# Why is the stacking-fault figure on a miscut (001) wafer lopsided, and by how much?

## Question

Take an epitaxial layer on a (001) wafer in which four stacking faults start from one point of the substrate interface and grow upward along the four $\{111\}$ planes. Without miscut they outline a square on the top surface. My case is a relaxed $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$ substrate, miscut by 4° toward $[110]$, with a homoepitaxial layer 3 µm thick.

Where do the fault traces lie now, measured from the point straight above the origin, and on which side is the nearer one? Since that point is not marked on the surface, can I get the miscut and the thickness from the outline itself?

## Answer

The square becomes an isosceles trapezoid. For a thickness $t$ and a miscut $\delta$, its two parallel sides lie at distances $t\cot(a+\delta)$ and $t\cot(a-\delta)$ from the foot of the surface normal through the origin, where $a=\arctan\sqrt2$. The nearer side is the one toward which the surface normal is tilted from $[001]$. To derive this, we write the four fault planes in coordinates attached to the wafer and cut them with the top surface.

### Premises and conventions

1. **Lattice.** Substrate and layer have the same composition, are unstrained, and share one diamond-cubic lattice, which for an alloy is the average lattice. Because it is cubic, the direction $[hkl]$ is normal to the plane $(hkl)$.
2. **Surfaces.** The interface and the top surface are parallel planes with unit normal $\mathbf n$, pointing out of the wafer. The thickness $t$ is their separation along $\mathbf n$. The top surface stays plane up to and across the faults.
3. **Miscut.** "Miscut $\delta$ toward $[110]$" means that $\mathbf n$ is tilted by the angle $\delta$ from $[001]$ toward $[110]$. We take $0\le\delta<90^\circ-a$.
4. **Defect.** There are four plane faults of zero thickness, one on each of the four $\{111\}$ planes through a point $O$ of the interface. They bound an inverted pyramid that has its apex at $O$, opens about $[001]$, and reaches the top surface.

Positions $\mathbf r$ are measured from $O$. A *trace* is the line along which a fault meets the top surface. The *foot* $F$ is the point $\mathbf r=t\,\mathbf n$, where the surface normal through $O$ meets the top surface.

### Step 1: The four fault planes

Introduce the right-handed orthonormal crystal axes

$$\mathbf e_1=\frac{[110]}{\sqrt2},\qquad \mathbf e_2=\frac{[\bar110]}{\sqrt2},\qquad \mathbf e_3=[001].$$

For each fault choose the unit normal with a positive component along $[001]$. That component is $1/\sqrt3$ for all four, so each fault makes the same angle $a$ with the (001) plane:

$$\cos a=\frac1{\sqrt3},\qquad \sin a=\sqrt{\frac23},\qquad \tan a=\sqrt2 .$$

Thus $a$ is 54.74°, and the upper limit on $\delta$ in premise 3 is 35.26°. Projecting the normals on the crystal axes, and calling the faults A, B, C and D, gives

$$\begin{aligned}
\mathbf m_A&=[\bar1\bar11]/\sqrt3=-\sin a\,\mathbf e_1+\cos a\,\mathbf e_3,\\
\mathbf m_B&=[111]/\sqrt3=+\sin a\,\mathbf e_1+\cos a\,\mathbf e_3,\\
\mathbf m_C&=[1\bar11]/\sqrt3=-\sin a\,\mathbf e_2+\cos a\,\mathbf e_3,\\
\mathbf m_D&=[\bar111]/\sqrt3=+\sin a\,\mathbf e_2+\cos a\,\mathbf e_3.
\end{aligned}\tag{1}$$

Each plane passes through $O$, so its equation is $\mathbf m_i\cdot\mathbf r=0$. The pyramid contains the positive $[001]$ axis, on which all four products $\mathbf m_i\cdot\mathbf r$ are positive. It is therefore the region where $\mathbf m_i\cdot\mathbf r\ge0$ for all four faults.

### Step 2: Coordinates attached to the wafer

By premise 3 the wafer axes follow from the crystal axes by a rotation through $\delta$ about $\mathbf e_2$:

$$\mathbf u=\cos\delta\,\mathbf e_1-\sin\delta\,\mathbf e_3,\qquad \mathbf n=\sin\delta\,\mathbf e_1+\cos\delta\,\mathbf e_3 .\tag{2}$$

Write $\mathbf r=x\,\mathbf u+y\,\mathbf e_2+z\,\mathbf n$. The top surface is then $z=t$, and $x$ and $y$ are Cartesian coordinates in it with their zero at $F$.

Since $\mathbf u\cdot\mathbf e_3=-\sin\delta$, moving along the surface toward positive $x$ lowers the height measured along $[001]$. If the mean surface is resolved into (001) terraces and steps, positive $x$ is therefore the *step-down* direction and negative $x$ the *step-up* direction.

From (1), (2) and the addition theorems,

$$\begin{aligned}
\mathbf m_A\cdot\mathbf u&=-\sin a\cos\delta-\cos a\sin\delta=-\sin(a+\delta),\\
\mathbf m_A\cdot\mathbf n&=-\sin a\sin\delta+\cos a\cos\delta=\cos(a+\delta),\\
\mathbf m_B\cdot\mathbf u&=\sin a\cos\delta-\cos a\sin\delta=\sin(a-\delta),\\
\mathbf m_B\cdot\mathbf n&=\sin a\sin\delta+\cos a\cos\delta=\cos(a-\delta).
\end{aligned}$$

Fault A thus meets the surface at the angle $a+\delta$ and fault B at the angle $a-\delta$. For C and D we need $\mathbf e_2\cdot\mathbf r=y$ and $\mathbf e_3\cdot\mathbf r=z\cos\delta-x\sin\delta$. The four conditions that define the pyramid become

$$\begin{aligned}
\text{A:}&\quad z\cos(a+\delta)-x\sin(a+\delta)\ge0,\\
\text{B:}&\quad z\cos(a-\delta)+x\sin(a-\delta)\ge0,\\
\text{C:}&\quad (z\cos\delta-x\sin\delta)\cos a-y\sin a\ge0,\\
\text{D:}&\quad (z\cos\delta-x\sin\delta)\cos a+y\sin a\ge0,
\end{aligned}\tag{3}$$

with equality on the fault concerned.

### Step 3: The two parallel traces

Put $z=t$ in the first two lines of (3). Neither contains $y$, so both traces run along $\mathbf e_2$, the axis of the miscut rotation, and they are parallel.

Because $a>45^\circ$, premise 3 places both $a+\delta$ and $a-\delta$ strictly between $0$ and $90^\circ$. Their sines are positive, and dividing by them preserves the inequalities:

$$-t\cot(a-\delta)\le x\le t\cot(a+\delta).$$

Both cotangents are positive as well, so $F$ lies between the two traces. Their perpendicular distances from $F$ are

$$\boxed{d_A=t\cot(a+\delta),\qquad d_B=t\cot(a-\delta).}\tag{4}$$

The cotangent decreases on this interval, so $d_A<d_B$ for $\delta>0$. The nearer trace belongs to the steeper fault $(\bar1\bar11)$ and lies on the step-down side. The farther trace belongs to the shallower fault $(111)$ and lies on the step-up side.

### Step 4: Their ratio

Dividing the two distances in (4) cancels the thickness:

$$\boxed{R=\frac{d_B}{d_A}=\frac{\tan(a+\delta)}{\tan(a-\delta)}.}\tag{5}$$

The lattice parameter dropped out when the normals in (1) were normalised. Under premise 1 the ratio is therefore the same for silicon, germanium and a relaxed alloy of any composition.

To separate the size of the figure from its asymmetry, form the sum and the difference of the distances. We use

$$\cot p\pm\cot q=\frac{\sin(q\pm p)}{\sin p\,\sin q}$$

with $p=a-\delta$ and $q=a+\delta$, together with

$$\sin(a-\delta)\sin(a+\delta)=\sin^2a-\sin^2\delta=\frac{2-3\sin^2\delta}{3},\qquad \sin2a=\frac{2\sqrt2}{3}.$$

The separation $H$ of the parallel traces and the difference of their distances are then

$$H=d_A+d_B=\frac{2\sqrt2\,t}{2-3\sin^2\delta},\qquad d_B-d_A=\frac{3t\sin2\delta}{2-3\sin^2\delta}.\tag{6}$$

Their quotient defines an asymmetry $\eta$, which determines $R$:

$$\eta=\frac{d_B-d_A}{d_B+d_A}=\frac{\sin2\delta}{\sin2a}=\frac{3\sin2\delta}{2\sqrt2},\qquad R=\frac{1+\eta}{1-\eta}.\tag{7}$$

Over the range of premise 3, $2\delta$ runs from $0$ toward $180^\circ-2a$, which is less than $90^\circ$. Hence $\eta$ rises monotonically from 0 toward 1, and each value of $R$ belongs to one miscut. At the upper limit fault A stands perpendicular to the surface, its trace passes through $F$, and $R$ diverges.

With $\delta$ in radians, $\eta=3\delta/\sqrt2+O(\delta^3)$. Inserting this in $R=1+2\eta+2\eta^2+O(\eta^3)$ gives

$$R=1+3\sqrt2\,\delta+9\,\delta^2+O(\delta^3).\tag{8}$$

The ratio changes at first order in the miscut, whereas $H$ is even in $\delta$ and changes at second order.

### Step 5: The other two traces

At $z=t$ the last two lines of (3) combine into

$$|y|\le\frac{t\cos\delta-x\sin\delta}{\sqrt2}.\tag{9}$$

The traces of C and D are mirror images in the line $y=0$. They converge toward the step-down side, each making an angle $\beta$ with the $x$ axis, where

$$\tan\beta=\frac{\sin\delta}{\sqrt2}.\tag{10}$$

The length of each parallel trace is twice the right-hand side of (9), evaluated at $x=d_A$ or at $x=-d_B$. In these two cases,

$$\cos\delta\mp\cot(a\pm\delta)\sin\delta=\frac{\sin(a\pm\delta)\cos\delta\mp\cos(a\pm\delta)\sin\delta}{\sin(a\pm\delta)}=\frac{\sin a}{\sin(a\pm\delta)}.$$

With $\sqrt2\sin a=2\cos a$, the lengths are

$$w_A=\frac{2t\cos a}{\sin(a+\delta)},\qquad w_B=\frac{2t\cos a}{\sin(a-\delta)}.\tag{11}$$

Both are positive, so the traces of C and D do not cross between the parallel ones. For $\delta>0$ the figure is an isosceles trapezoid of height $H$, and its shorter parallel side is the one nearer to $F$. At $\delta=0$, equations (6) and (11) give $H=w_A=w_B=\sqrt2\,t$, the square in the question.

### Step 6: The corners and the diagonals

Neighbouring faults meet along the four edges of the pyramid, whose directions are

$$\mathbf g=\frac{\sigma\,\mathbf e_1+\tau\,\mathbf e_2}{\sqrt2}+\mathbf e_3,\qquad \sigma,\tau=\pm1 .$$

By (1), $\mathbf g$ lies in A for $\sigma=1$, in B for $\sigma=-1$, in C for $\tau=1$ and in D for $\tau=-1$. In cubic indices the edges are $[011]$ and $[101]$ on fault A, and $[\bar101]$ and $[0\bar11]$ on fault B.

An edge reaches the surface at $\mathbf r=t\,\mathbf g/(\mathbf g\cdot\mathbf n)$. Using (2), the corners are at

$$\begin{aligned}
x&=t\,\frac{\sigma\cos\delta-\sqrt2\sin\delta}{\sqrt2\cos\delta+\sigma\sin\delta}=\sigma\,t\cot(a+\sigma\delta),\\
y&=\frac{\tau\,t}{\sqrt2\cos\delta+\sigma\sin\delta}=\frac{\tau\,t\cos a}{\sin(a+\sigma\delta)},
\end{aligned}$$

which reproduces (4) and (11).

The opposite edges $[011]$ and $[0\bar11]$ span the (100) plane through $O$, and the other pair spans the (010) plane through $O$. Each diagonal of the trapezoid lies in one of these planes, and both planes contain the $[001]$ axis. The diagonals therefore cross at the point $Q$ where that axis meets the surface, $\mathbf r=t\,\mathbf e_3/\cos\delta$. Its coordinates are

$$x_Q=-t\tan\delta,\qquad y_Q=0.\tag{12}$$

On a miscut wafer $Q$ is thus displaced from the foot toward the step-up side. Its distances from the two parallel traces are

$$t\,[\cot(a\pm\delta)\pm\tan\delta]=\frac{t\cos a}{\cos\delta\,\sin(a\pm\delta)},$$

with the upper signs for A. Their ratio equals the ratio of the side lengths,

$$\frac{w_B}{w_A}=\frac{\sin(a+\delta)}{\sin(a-\delta)}=\frac{\sqrt2+\tan\delta}{\sqrt2-\tan\delta}=1+\sqrt2\,\delta+O(\delta^2).\tag{13}$$

The first-order term is one third of that in (8). Distances inserted in (5) must therefore be measured from $F$, and not from the crossing of the diagonals.

The ratio $R$ of the distances from $F$ rises much faster with the miscut than the ratio $w_B/w_A$ of the distances from $Q$, as the plot shows; neither depends on the thickness. At the marked miscut of 4° they are 1.346 and 1.104, respectively. The second-order expansion (8) follows $R$ closely over the first few degrees and falls increasingly below it at larger miscuts.

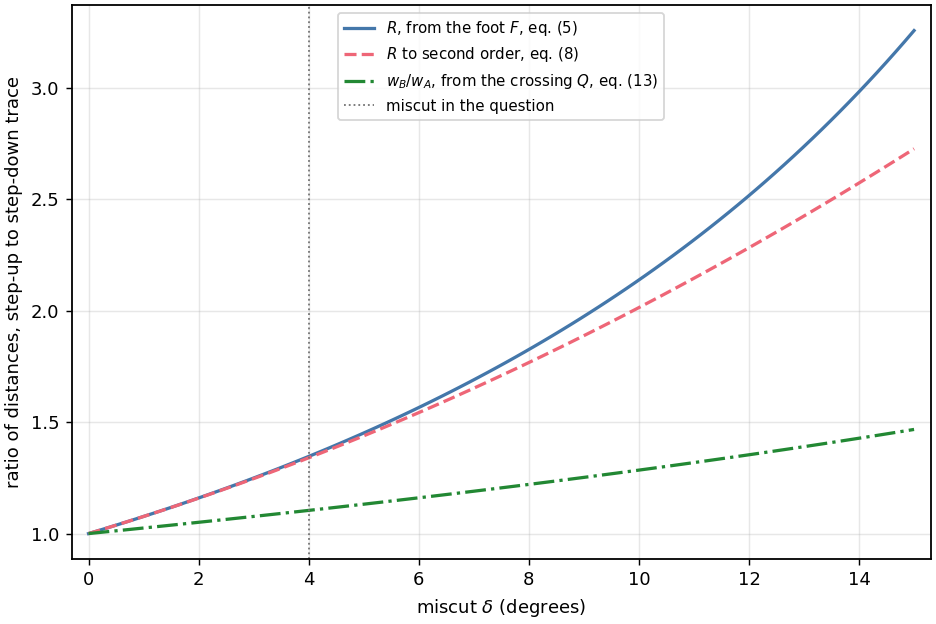

### Step 7: Reading the outline

The lengths $w_A$, $w_B$ and $H$ can be taken from the outline without knowing where $F$ is. Solving (13) for $\tan\delta$ and the first equation of (6) for $t$ gives

$$\tan\delta=\sqrt2\,\frac{w_B-w_A}{w_B+w_A},\qquad t=\frac{H}{\sqrt2}\left(1-\frac32\sin^2\delta\right).\tag{14}$$

The step-down direction points from the longer parallel side to the shorter one. By (12), the foot lies a distance $t\tan\delta$ from the crossing of the diagonals in that direction. Under premises 1 to 4, the outline therefore fixes the size and direction of the miscut, the thickness, and the position of the buried origin.

### Numerical illustration

Apply the premises to your relaxed $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$ wafer, with a miscut of 4° and a layer of the same alloy 3 µm thick. Fault A meets the surface at 58.74° and fault B at 50.74°. Equations (4), (5), (6) and (11) give:

| Quantity | Without miscut | With 4° miscut |
|---|---|---|
| Distance $d_A$, step-down side | 2.121 µm | 1.821 µm |
| Distance $d_B$, step-up side | 2.121 µm | 2.452 µm |
| Ratio $R=d_B/d_A$ | 1 | 1.346 |
| Separation $H$ | 4.243 µm | 4.274 µm |
| Length $w_A$ | 4.243 µm | 4.053 µm |
| Length $w_B$ | 4.243 µm | 4.474 µm |

The two slanted sides converge at an angle $2\beta$ of 5.65°. The diagonals cross 0.210 µm from the foot on the step-up side, and the ratio of the parallel side lengths is 1.104.

Applying the rule for the square, $t=H/\sqrt2$, to this figure would give 3.022 µm, which is too large by 0.74 %. The same miscut puts the step-up trace 34.6 % farther from the foot than the step-down trace.